# Appendix A. Heat capacity of activation and curved Eyring plots

## A.1 System, conventions and result

Consider a silicon oxide film in contact with pure liquid water at fixed pressure $p$. In the model reaction a surface bridge Si–O–Si takes up a water molecule and opens into two Si–OH groups. The bridges react independently of one another, and the water is in such excess that its state does not change. The forward reaction is then first order in the number of intact bridges, with a rate constant $k$ in reciprocal seconds.

The activation quantities $\Delta G$, $\Delta H$, $\Delta S$ and $\Delta C$ are molar differences, transition state minus reactant, at the pressure $p$. Here $\Delta C$ is the heat capacity of activation at constant pressure, and the reactant is an intact bridge together with the surrounding water. The motion along the reaction coordinate is excluded from the transition state. A subscript 0 marks a value at the reference temperature $T_0$. The activation energy is defined by the local slope of the Arrhenius plot,

$$E_a(T)\equiv RT^2\,\frac{d\ln k}{dT}=-R\,\frac{d\ln k}{d(1/T)} .\tag{A1}$$

All temperature derivatives are taken at constant pressure. Because $k$ is first order, $kh/(k_BT)$ is a pure number and no standard concentration enters.

**Result.** If $\Delta C$ is independent of temperature, then

$$\ln\frac{kh}{k_BT}=-\frac{\Delta H_0+\Delta C\,(T-T_0)}{RT}+\frac{\Delta S_0+\Delta C\ln(T/T_0)}{R},\tag{A2}$$

$$\frac{dE_a}{dT}=\Delta C+R,\tag{A3}$$

$$T^*=\frac{\Delta C\,T_0-\Delta H_0}{\Delta C+R},\tag{A4}$$

where $T^*$ is the temperature at which $k$ has its extremum, provided that $\Delta C\neq-R$ and $T^*>0$. The extremum is a maximum for $\Delta C<-R$ and a minimum for $\Delta C>-R$.

## A.2 First derivation: integration of the thermodynamic functions

The starting point is the Eyring equation with a transmission coefficient of one,

$$k=\frac{k_BT}{h}\,e^{-\Delta G/RT},\qquad \Delta G=\Delta H-T\Delta S .\tag{A5}$$

**Temperature dependence of the activation quantities.** At constant pressure, the enthalpy and entropy of each state obey $dH=C\,dT$ and $dS=(C/T)\,dT$. Subtracting the reactant's relations from those of the transition state gives

$$\frac{d\Delta H}{dT}=\Delta C,\qquad \frac{d\Delta S}{dT}=\frac{\Delta C}{T}.\tag{A6}$$

With constant $\Delta C$, integration from $T_0$ to $T$ yields

$$\Delta H(T)=\Delta H_0+\Delta C\,(T-T_0),\qquad \Delta S(T)=\Delta S_0+\Delta C\ln\frac{T}{T_0}.\tag{A7}$$

Insertion into the logarithm of (A5) gives (A2).

**Activation energy.** The two terms of (A2) have the derivatives

$$\frac{d}{dT}\left(-\frac{\Delta H}{RT}\right)=\frac{\Delta H}{RT^2}-\frac{\Delta C}{RT},\qquad \frac{d}{dT}\left(\frac{\Delta S}{R}\right)=\frac{\Delta C}{RT}.$$

The terms in $\Delta C$ cancel in the sum. The factor $T$ in front of the exponential in (A5) contributes $1/T$ to $d\ln k/dT$. Therefore

$$\frac{d\ln k}{dT}=\frac{\Delta H(T)+RT}{RT^2},\qquad E_a(T)=\Delta H_0+\Delta C\,(T-T_0)+RT .\tag{A8}$$

Differentiation of $E_a$ gives (A3).

**Extremum.** By (A1), $k$ is stationary where $E_a=0$. For $\Delta C\neq-R$ the linear function in (A8) has one root, which is (A4). In terms of this root,

$$\frac{d\ln k}{dT}=\frac{(\Delta C+R)(T-T^*)}{RT^2}.\tag{A9}$$

If $\Delta C<-R$, the right-hand side is positive below $T^*$ and negative above it, so $k$ passes through a maximum. If $\Delta C>-R$, both signs are reversed and $k$ passes through a minimum. If $\Delta C=-R$, then $E_a$ is constant, and $k$ is either monotonic or, for $E_a=0$, constant.

The condition $T^*>0$ requires $\Delta H_0>\Delta C\,T_0$ for a maximum and $\Delta H_0<\Delta C\,T_0$ for a minimum. Equation (A4) can also be written as

$$T^*=T_0-\frac{E_a(T_0)}{\Delta C+R}.\tag{A10}$$

With $\Delta C<-R$, a rate that rises with temperature at $T_0$ therefore has its maximum above $T_0$.

**Curvature of the plots.** Let $x=1/T$ and $y=\ln[kh/(k_BT)]$, the coordinates of the Eyring plot. Since $dT/dx=-T^2$, equations (A7) and (A8) give

$$\frac{dy}{dx}=-\frac{\Delta H}{R},\qquad \frac{d^2y}{dx^2}=\frac{\Delta C\,T^2}{R},\qquad \frac{d^2\ln k}{dx^2}=\frac{(\Delta C+R)\,T^2}{R}.\tag{A11}$$

A negative $\Delta C$ makes the Eyring plot concave. The Arrhenius plot is concave under the stronger condition $\Delta C<-R$. In the interval $-R<\Delta C<0$ the two plots of the same rate constant curve in opposite directions.

The summit of a concave Eyring plot lies where $\Delta H=0$, at $T_H=T_0-\Delta H_0/\Delta C$. This is the maximum of $k/T$, which differs from the maximum of $k$. Comparison with (A4) gives $T^*/T_H=\Delta C/(\Delta C+R)$. For $\Delta C<-R$ and positive $T_H$, this ratio exceeds one, and $T^*$ lies above $T_H$.

## A.3 Second derivation: enthalpy fluctuations

This route starts from the flux of an equilibrium ensemble through a dividing surface. It obtains the temperature dependence from the widths of two enthalpy distributions.

**Rate as a flux.** Take one bridge, its surroundings in the film and a fixed number of water molecules at pressure $p$, and set $\beta=1/(k_BT)$. Let $\eta=E+pV$ be the enthalpy of a microscopic state with energy $E$ and volume $V$. With $\omega_A(\eta)$ the density of reactant states per unit enthalpy, summed over volumes, the isobaric partition function of the reactant is

$$Y_A(\beta)=\int\omega_A(\eta)\,e^{-\beta\eta}\,d\eta .\tag{A12}$$

At fixed pressure $\omega_A$ does not depend on $\beta$. On the dividing surface, the reaction coordinate has momentum $P$ and effective mass $\mu$, and its kinetic energy $P^2/2\mu$ separates from the enthalpy of all other degrees of freedom. These others have a density $\omega_\ddagger(\eta)$ and a partition function $Y_\ddagger(\beta)$, defined as in (A12) with the same zero of enthalpy.

The states of the reaction coordinate are counted as $ds\,dP/h$, and a system with momentum $P$ crosses the surface with velocity $P/\mu$. If every forward crossing leads to product, the rate constant is

$$k=\frac{Y_\ddagger}{Y_A}\int_0^\infty\frac{dP}{h}\,\frac{P}{\mu}\,e^{-\beta P^2/2\mu}=\frac{1}{\beta h}\,\frac{Y_\ddagger}{Y_A}.\tag{A13}$$

**Fluctuations and heat capacity.** Differentiating the logarithm of either partition function gives

$$-\frac{d\ln Y}{d\beta}=\langle\eta\rangle,\qquad \frac{d^2\ln Y}{d\beta^2}=\langle\eta^2\rangle-\langle\eta\rangle^2\equiv\sigma^2 .\tag{A14}$$

The heat capacity of one system is $d\langle\eta\rangle/dT=-k_B\beta^2\,d\langle\eta\rangle/d\beta=k_B\beta^2\sigma^2$. With $\Lambda=\ln(Y_\ddagger/Y_A)$ and $c=\Delta C/R$, the difference between the two ensembles is

$$\frac{d^2\Lambda}{d\beta^2}=\sigma_\ddagger^2-\sigma_A^2=\frac{c}{\beta^2}.\tag{A15}$$

A negative heat capacity of activation thus means that the enthalpy is distributed more narrowly in the transition state than in the reactant. For constant $\Delta C$, (A15) is a differential equation for $\Lambda$ with a known right-hand side.

**Integration.** Let $\beta_0=1/(k_BT_0)$, and let $\varepsilon_0=\Delta H_0/N_A$ be the difference of the mean enthalpies at $\beta_0$, so that $\Lambda'(\beta_0)=-\varepsilon_0$. Taylor's formula with integral remainder gives

$$\Lambda(\beta)=\Lambda_0-\varepsilon_0(\beta-\beta_0)+\int_{\beta_0}^{\beta}(\beta-b)\frac{c}{b^2}\,db
=\Lambda_0-\varepsilon_0(\beta-\beta_0)+c\left[\frac{\beta-\beta_0}{\beta_0}-\ln\frac{\beta}{\beta_0}\right].\tag{A16}$$

The entropy belonging to an isobaric partition function is $k_B(\ln Y+\beta\langle\eta\rangle)$. Hence $\Delta S_0/R=\Lambda_0+\beta_0\varepsilon_0$. With $\beta/\beta_0=T_0/T$, equation (A16) becomes

$$\Lambda=-\frac{\Delta H_0}{RT}+\frac{\Delta S_0}{R}-\frac{\Delta C\,(T-T_0)}{RT}+\frac{\Delta C}{R}\ln\frac{T}{T_0}.$$

By (A13), $\Lambda=\ln(\beta hk)=\ln[kh/(k_BT)]$, and (A2) follows.

**Activation energy.** Collecting the terms in $\beta$ and $\ln\beta$ gives

$$\ln k=\text{const}-(1+c)\ln\beta-w\beta,\qquad w=\varepsilon_0-\frac{c}{\beta_0}=\frac{\Delta H_0-\Delta C\,T_0}{N_A}.\tag{A17}$$

Definition (A1) is equivalent to $E_a/N_A=-d\ln k/d\beta$, so that

$$\frac{E_a}{N_A}=w+\frac{1+c}{\beta},\qquad E_a=\Delta H_0-\Delta C\,T_0+(\Delta C+R)\,T .\tag{A18}$$

The slope is $\Delta C+R$, in agreement with (A3). Its two parts have separate origins. The part $\Delta C$ is the change of the mean enthalpy difference. The part $R$ belongs to the crossing motion, because the mean of $P^2/2\mu$ weighted with the flux in (A13) is $k_BT$.

**Extremum from an inequality.** Set $q=-(1+c)$. If $q$ and $w$ are both positive, define $\beta^*=q/w$ and $u=\beta/\beta^*=T^*/T$. Equation (A17) then gives

$$\ln\frac{k(T)}{k(T^*)}=q\,(\ln u-u+1),\qquad k(T)=k(T^*)\left(u\,e^{1-u}\right)^q .\tag{A19}$$

For $u>0$, $\ln u\le u-1$, with equality at $u=1$ alone. Thus $k(T)\le k(T^*)$ at every temperature covered by the premises, and the maximum is global there. Its position is

$$T^*=\frac{w}{k_Bq}=\frac{\Delta H_0-\Delta C\,T_0}{-(R+\Delta C)},$$

which is (A4), and $q>0$ is the condition $\Delta C<-R$. If $q$ and $w$ are both negative, $\beta^*$ is again positive and (A19) still holds. The negative factor $q$ reverses the inequality, and $k$ has a minimum.

**A pair of densities with constant $\Delta C$.** Let $\omega_A\propto\eta^{a-1}$ for $\eta>0$ and $\omega_\ddagger\propto(\eta-w)^{b-1}$ for $\eta>w$, with $a,b>0$. Then $Y_A\propto\beta^{-a}$ and $Y_\ddagger\propto\beta^{-b}e^{-\beta w}$. The variances are $a/\beta^2$ and $b/\beta^2$, which satisfies (A15) with $c=b-a$. The choice $b<a-1$ gives $\Delta C<-R$, so the condition for a maximum is compatible with positive densities of states.

## A.4 Numerical values for the model reaction

At $T_0=$ 300 K, the model has the assumed parameters $\Delta H_0=$ 20 kJ/mol, $\Delta S_0=$ −220 J/(mol K) and $\Delta C=$ −400 J/(mol K). All values below are results of this model. Equations (A2), (A7) and (A8) give the following table.

| $T$ / K | $k$ / s$^{-1}$ | $\Delta H$ / (kJ/mol) | $E_a$ / (kJ/mol) |
|---|---|---|---|
| 280 | 0.00311 | 28 | 30.3 |
| 300 | 0.00664 | 20 | 22.5 |
| 320 | 0.0106 | 12 | 14.7 |
| 340 | 0.0135 | 4 | 6.83 |
| 360 | 0.0143 | −4 | −1.01 |

The activation energy changes by −391.7 J/mol per kelvin. It vanishes at $T^*=$ 357.4 K, between the last two rows. There the rate constant has its maximum, 0.0143 s$^{-1}$, which is 2.15 times its value at $T_0$. The summit of the Eyring plot lies at the lower temperature $T_H=$ 350.0 K.

**Chords of the Eyring plot.** A straight line through the points at temperatures $T_a<T_b$ has the slope $-\Delta H_{ab}/R$, where $\Delta H_{ab}$ is the average of $\Delta H$ over $1/T$ between them. Since $\Delta H$ is linear in $T$, this average equals $\Delta H$ at

$$T_{ab}=\frac{T_aT_b}{T_b-T_a}\ln\frac{T_b}{T_a}.\tag{A20}$$

The chord from 280 K to 320 K gives 20.4 kJ/mol, assigned to 299.1 K. The chord from 320 K to 360 K gives 4.31 kJ/mol, assigned to 339.2 K. The difference of the two enthalpies divided by the difference of the two assigned temperatures returns $\Delta C$. Three rate constants at different temperatures therefore determine $\Delta C$ under the premises of (A2).

If the first chord is extended to 360 K, it predicts a rate constant 1.95 times the model's value. The sign of the error follows from (A11), because a concave curve lies below the extension of its chord.

Towards high temperature, on the left, the model's Eyring plot falls increasingly below the extended first chord, which meets it at 280 K and 320 K. Both are drawn as $\ln[kh/(k_BT)]$ against reciprocal temperature, with $\Delta H_0=$ 20 kJ/mol, $\Delta S_0=$ −220 J/(mol K) and $\Delta C=$ −400 J/(mol K) held fixed at $T_0=$ 300 K. The vertical line marks the summit at $T_H$, where $\Delta H=0$.

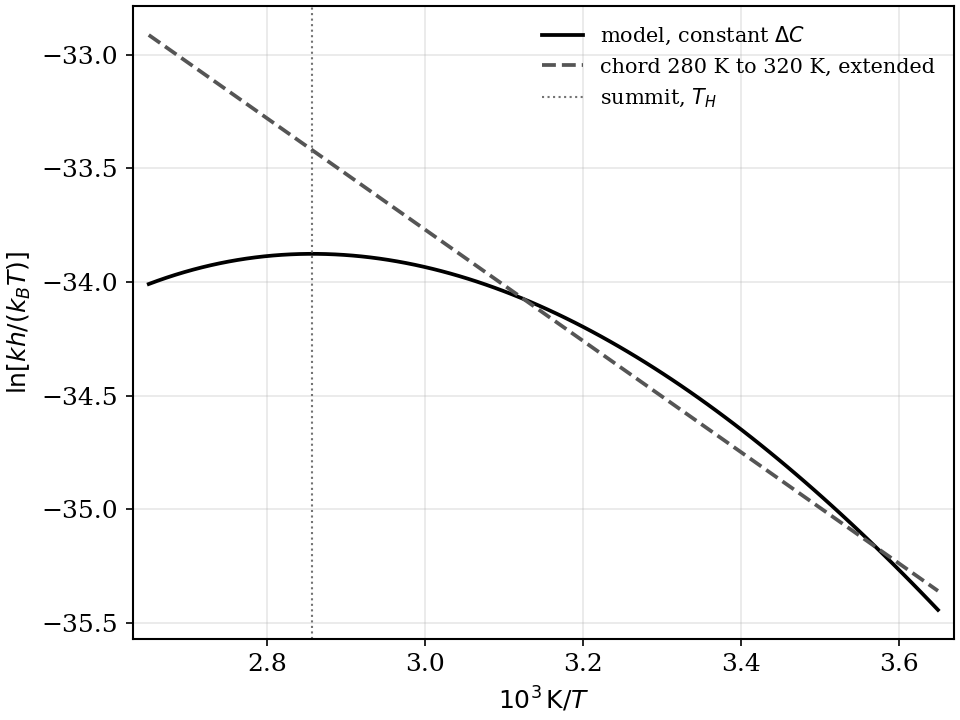

## A.5 What each route assumes

**Both routes** assume that:

- the bridges react independently and to first order, at fixed pressure and with an unchanging state of the water;
- the reactant states remain in thermal equilibrium during the reaction;
- every forward crossing of the dividing surface leads to product;
- $\Delta C$ is constant over the temperature interval considered, which must contain $T_0$, and also $T^*$ if the extremum is to be located.

**The first route** takes the Eyring equation (A5) as a premise. It treats the transition state as a thermodynamic species whose enthalpy and entropy obey (A6). It requires no density of states and no mechanical description of the reaction coordinate.

**The second route** derives the prefactor $k_BT/h$ instead of assuming it. For this it requires a classical reaction coordinate whose kinetic energy separates on the dividing surface, Boltzmann weights at fixed pressure, and enthalpy densities for which the integrals in (A12) and (A14) converge. The heat capacity of activation enters as a difference of variances, and the thermodynamic relations (A6) are not used as premises.

**Relaxing two premises.** If $\Delta C$ varies with temperature, $E_a=\Delta H+RT$ still follows from (A5) and (A6), and (A3) holds at each temperature with the local $\Delta C(T)$. The closed forms (A2) and (A4) require the constant value. If some crossings return, $k$ acquires a transmission factor $\kappa$, and $E_a$ gains the term $RT^2\,d\ln\kappa/dT$. A constant $\kappa$ adds $\ln\kappa$ to the right-hand side of (A2) and leaves (A3) and (A4) unchanged.